# Aluminium predeposition in silicon: which changes move the dose, and which move the junction?

**Question**

I have a model of aluminium diffusing into silicon from the vapour in a sealed tube at 1150 °C for 7200 s. The vapour holds the surface concentration constant. The crystal contains no aluminium at the start, but it has a uniform donor concentration of 10¹⁵ cm⁻³.

I want to predict the response of the aluminium dose and the junction depth to five changes, each made alone:

1. the time is doubled;
2. the surface concentration is halved;
3. the temperature is raised by 25 K;
4. the crystal already contains some aluminium;
5. the source is cut off at half-time while the heating continues.

Can I get the sign and rough size of each effect before calculating it?

---

**Answer**

Yes. The profile has a height set by the source and a width set by diffusion. Most of the answers follow from asking which of the two has changed.

## The reference case

Let $x\ge 0$ be the depth below a fixed surface of a semi-infinite crystal. The diffusivity $D$ is independent of concentration, depth and time, and the donors stay uniform. The aluminium concentration $C$ obeys

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=C_s,\qquad C(x,0)=0\ \text{ for } x>0,$$

and tends to zero deep in the crystal. Put $C=C_sF(z)$ with $z=x/(2\sqrt{Dt})$. The equation becomes $F''=-2zF'$, so $F'$ is proportional to $e^{-z^2}$. The conditions $F(0)=1$ and $F(\infty)=0$ then give

$$C(x,t)=C_s\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

The inflow per unit area is $J_0=-D\,\partial C/\partial x|_{x=0}=C_s\sqrt{D/(\pi t)}$. Integrating it from time zero gives the dose, the number of aluminium atoms that have entered per unit area:

$$Q=2C_s\sqrt{\frac{Dt}{\pi}}.$$

I define the junction depth $x_j$ by $C(x_j,t)=N_D$, where $N_D$ is the donor concentration and $N_D<C_s$. Hence

$$x_j=2z_j\sqrt{Dt},\qquad \mathrm{erfc}\,z_j=\frac{N_D}{C_s}.$$

For numbers I use assumed model parameters: $C_s$ = 10¹⁹ cm⁻³ and, at 1150 °C, $D$ = 10⁻¹² cm²/s. They give $Q$ = 9.57 × 10¹⁴ cm⁻², $z_j$ = 2.75 and $x_j$ = 4670 nm.

One more quantity helps: the steepness of the profile at the junction on logarithmic scales,

$$p=-\left.\frac{d\ln C}{d\ln x}\right|_{x_j}=\frac{2z_j e^{-z_j^2}}{\sqrt{\pi}\,\mathrm{erfc}\,z_j}.$$

Here $p$ = 16.0. Near the junction the profile therefore behaves, to first order in the logarithms, like $x^{-p}$. A factor of 2 in concentration corresponds to a factor of about $2^{1/p}$ = 1.044 in depth.

## 1. Double the time

**Reasoning.** The height stays at $C_s$ and the width grows as $\sqrt t$. Dose and junction depth both rise, by the same factor. That factor is less than 2, because the inflow weakens as the profile flattens.

**Calculation.** Both are multiplied by $\sqrt2$. The dose becomes 1.35 × 10¹⁵ cm⁻² and the junction moves to 6600 nm. The second period adds 41.4 % of what the first one supplied.

## 2. Halve the surface concentration

**Reasoning.** The width is unchanged and every concentration is halved, so the dose halves. The new junction lies where the old profile equalled $2N_D$. That point is shallower, but the profile is steep there, so the estimated depth factor is $2^{-1/p}$ = 0.9577.

**Calculation.** The dose is 4.79 × 10¹⁴ cm⁻². Solving $\mathrm{erfc}\,z=2N_D/C_s$ gives $z$ = 2.63, a depth factor of 0.9559 and a junction at 4460 nm. The dose loses half its value, while the junction depth loses 4.41 %.

## 3. Raise the temperature by 25 K

**Reasoning.** Keep $C_s$ fixed for this comparison and let $D\propto e^{-E_a/(k_BT)}$, with an assumed activation energy $E_a$ = 3.5 eV. Faster diffusion widens the profile, so dose and depth rise together. Both contain $\sqrt D$, so half the activation energy counts:

$$\frac{d\ln Q}{dT}=\frac{d\ln x_j}{dT}=\frac{E_a}{2k_BT^2}.$$

This is 1.00 % per kelvin at the starting temperature, which suggests a rise of about 25.1 %.

**Calculation.** With absolute temperatures $T_1$ before and $T_2$ after the change, the common factor is

$$\sqrt{\frac{D_2}{D_1}}=\exp\!\left[\frac{E_a}{2k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

Its value is 1.28. The dose becomes 1.22 × 10¹⁵ cm⁻² and the junction moves to 5970 nm.

If the hotter tube also changes $C_s$, the dose acquires the additional factor $C_{s,2}/C_{s,1}$. It still rises provided that this ratio exceeds $\sqrt{D_1/D_2}$ = 0.782.

## 4. Start with aluminium in the crystal

**Reasoning.** Let the initial aluminium concentration be uniform, $C_0$ = 5 × 10¹⁴ cm⁻³, which is half of $N_D$. The source now has to raise the surface by $C_s-C_0$ instead of $C_s$, so the added dose falls by the fraction $C_0/C_s$. At the junction, however, the initial aluminium already compensates half the donors. The incoming aluminium has to supply the other half, so the junction moves deeper, by a factor of about $2^{1/p}$.

**Calculation.** The diffusion equation is linear, and a constant satisfies it. Therefore

$$C=C_0+(C_s-C_0)\,\mathrm{erfc}\,z,\qquad Q_{\text{added}}=2(C_s-C_0)\sqrt{\frac{Dt}{\pi}}.$$

The added dose falls by 0.00500 %. The junction condition is now

$$\mathrm{erfc}\,z=\frac{N_D-C_0}{C_s-C_0}.$$

It gives a depth factor of 1.042 and a junction at 4870 nm. For $C_0\ge N_D$ (still with $C_0<C_s$) the condition has no solution at finite depth: the aluminium concentration exceeds that of the donors at every finite depth.

## 5. Cut off the source at half-time

**Reasoning.** Suppose the surface becomes impermeable to aluminium at $t/2$ and the heating continues until $t$. The dose stops growing, so it ends below the reference value. Since $J_0\propto t^{-1/2}$, the first half of the run supplies more than the second, and the loss is less than half. The surface concentration must fall, because aluminium keeps moving inward without being replaced. The junction becomes shallower too, but the missing aluminium is the part that would have had the least time to reach it, so the depth responds less than the dose.

**Calculation.** The final dose is that of a run of length $t/2$, namely $Q/\sqrt2$ = 6.77 × 10¹⁴ cm⁻². This is 29.3 % below the reference.

For the surface concentration, let $\ell=2\sqrt{Dt/2}$. At cut-off the profile is $C_s\,\mathrm{erfc}(x/\ell)$. With an impermeable surface, a thin sheet of unit dose at depth $x$ contributes $2e^{-x^2/\ell^2}/(\sqrt\pi\,\ell)$ to the surface concentration after a further time $t/2$. Summing over all sheets, with $u=x/\ell$, gives

$$C(0,t)=C_s\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2}\,\mathrm{erfc}\,u\,du=C_s\int_0^1 v\,dv=\frac{C_s}{2},$$

where $v=\mathrm{erfc}\,u$. The surface concentration ends at half its held value, although the dose retains the fraction $1/\sqrt2$.

For the junction, the same sum is needed at depth $x$. A sheet of unit dose at depth $x'$ contributes $\left[e^{-(x-x')^2/\ell^2}+e^{-(x+x')^2/\ell^2}\right]/(\sqrt\pi\,\ell)$ there. With $u=x'/\ell$, $x/\ell=\sqrt2\,z$ and the second term written as the part with $u<0$,

$$\frac{C(x,t)}{C_s}=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}\mathrm{erfc}|u|\,e^{-(u-\sqrt2 z)^2}du=\frac1\pi\iint_{|v|>|u|}e^{-v^2-(u-\sqrt2 z)^2}\,du\,dv.$$

In the rotated variables $r=(v+u)/\sqrt2$ and $s=(v-u)/\sqrt2$ the exponent is $-(r-z)^2-(s+z)^2$ and the region is $rs>0$. The integral then splits into products of error functions:

$$C(x,t)=C_s\,\mathrm{erfc}\,z\left(1-\tfrac12\,\mathrm{erfc}\,z\right).$$

Compared with the reference profile, the concentration at depth $x$ is lowered by the fraction $\tfrac12\,\mathrm{erfc}\,z$, which is 0.00500 % at the reference junction. Setting $C=N_D$ puts the new junction at 4670 nm, shallower by 3.1 × 10⁻⁴ %, while the dose is 29.3 % lower.

Cutting off the source at half-time gives the profiles plotted here, at the moment of cut-off and at the end of the run, together with the reference profile, for $C_s$ = 10¹⁹ cm⁻³, $D$ = 10⁻¹² cm²/s and $t$ = 7200 s. After cut-off the surface concentration falls to half while the aluminium spreads inward. The final profile lies clearly below the reference near the surface, but on this linear scale the two merge well before the junction.

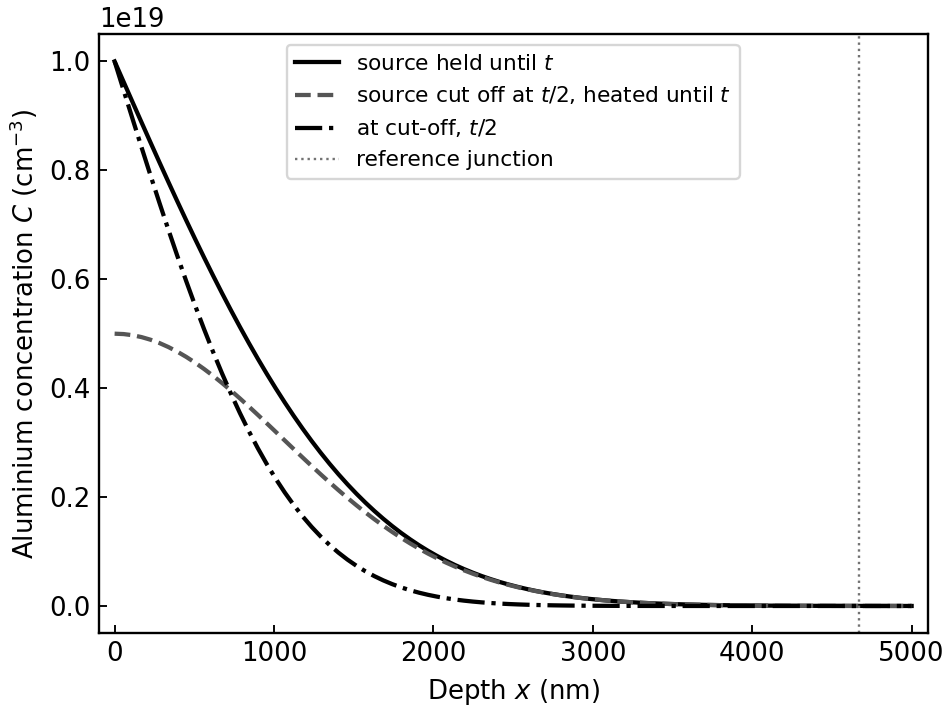

## The rule behind the first three answers

For small changes with no initial aluminium and the source held throughout,

$$d\ln Q=d\ln C_s+\tfrac12\,d\ln(Dt),$$

$$d\ln x_j=\tfrac12\,d\ln(Dt)+\frac1p\,(d\ln C_s-d\ln N_D).$$

Time and diffusivity act equally on dose and depth. Surface concentration acts fully on the dose, but its effect on the junction depth is divided by $p$.